Orbit-orbit coupling in H⁻, fixed nucleus. I have pinned electron 2 at 1 $a_0$ above the nucleus and drawn the field that its motion along $z$ presents to electron 1:

$$\mathbf K=\frac{\hat{\mathbf z}+\mathbf n\,(\mathbf n\cdot\hat{\mathbf z})}{2s},$$

with $s$ the distance from electron 2 and $\mathbf n$ the unit vector pointing away from it. The colour shows the part of $\mathbf K$ that points away from the nucleus.

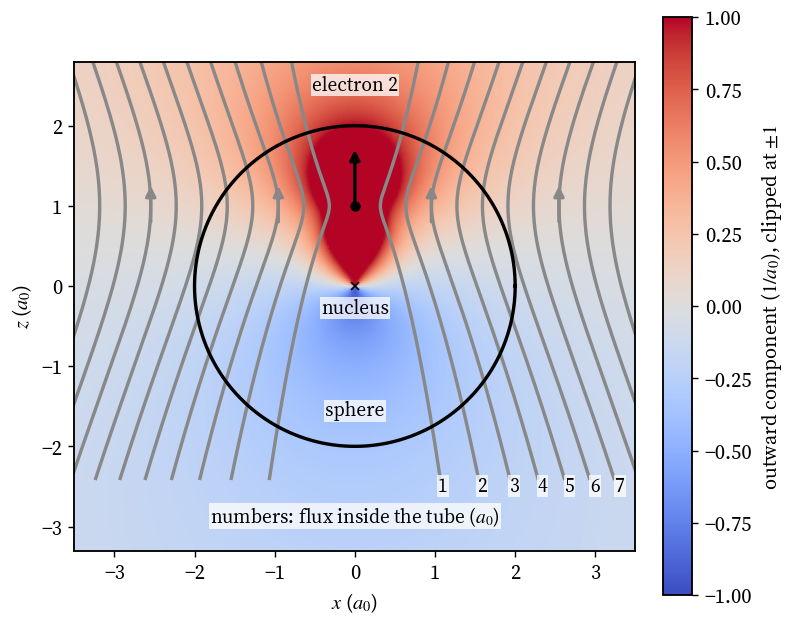

Following the black circle round, I notice how lopsided it is: deep red at the top, only moderate blue at the bottom. Yet if the real wave function depended only on the two distances from the nucleus, this sphere should contribute nothing to the orbit-orbit energy. Electron 1's gradient would then be radial and equally large all over the sphere, leaving just the net flux of $\mathbf K$ as a factor. And $\mathbf K$ has no divergence, even with electron 2 inside.

So does blue make up in area what it lacks in strength? Quick sum.

On the circle the colour changes sign near $z=0.5\,a_0$. Equal steps in height cut equal areas from a sphere, $2\pi R\,\Delta z$ with $R=2\,a_0$:

- blue: $4\pi\times2.5\approx31\,a_0^2$
- red: $4\pi\times1.5\approx19\,a_0^2$

For the mean strengths I use Simpson's rule in height. On the axis $|\mathbf K|=1/s$, which gives 1/3 at the bottom of the sphere and 1 at the top. Halfway up each part, at $z\approx-0.75$ and $1.25\,a_0$, I read about 0.2 inward and 0.25 outward from the colour on the circle. In units of $1/a_0$:

$$\text{in: }\frac{0.33+4(0.2)+0}{6}\approx0.19,\qquad \text{out: }\frac{0+4(0.25)+1}{6}\approx0.33.$$

Red is stronger by a factor of about 1.7, and blue is larger by about 1.6. That balances as well as I can read colours.

How much flux actually passes through the sphere? The grey lines give it without any colour reading. Each is the wall of a tube around the $z$ axis, and no flux crosses a wall. Find the line that all but touches the circle where blue turns to red, and follow it down to its number. That number is, very nearly, the flux entering through the blue part and leaving through the red. Dividing it by 31 should return my inward mean; dividing it by 19 tests the outward one.

So a sizeable flow cancels completely once every direction on the sphere counts equally. The orbit-orbit term nevertheless shifts the H⁻ level by $-0.104\ \mathrm{cm^{-1}}$. That shift has to come from angular correlation: the wave function also depends on the distance between the electrons. Electron 1's gradient then has a radial part that varies over the sphere, which weights red and blue differently. It also has a part along the surface, which couples to the sideways component of $\mathbf K$ that the colour leaves out.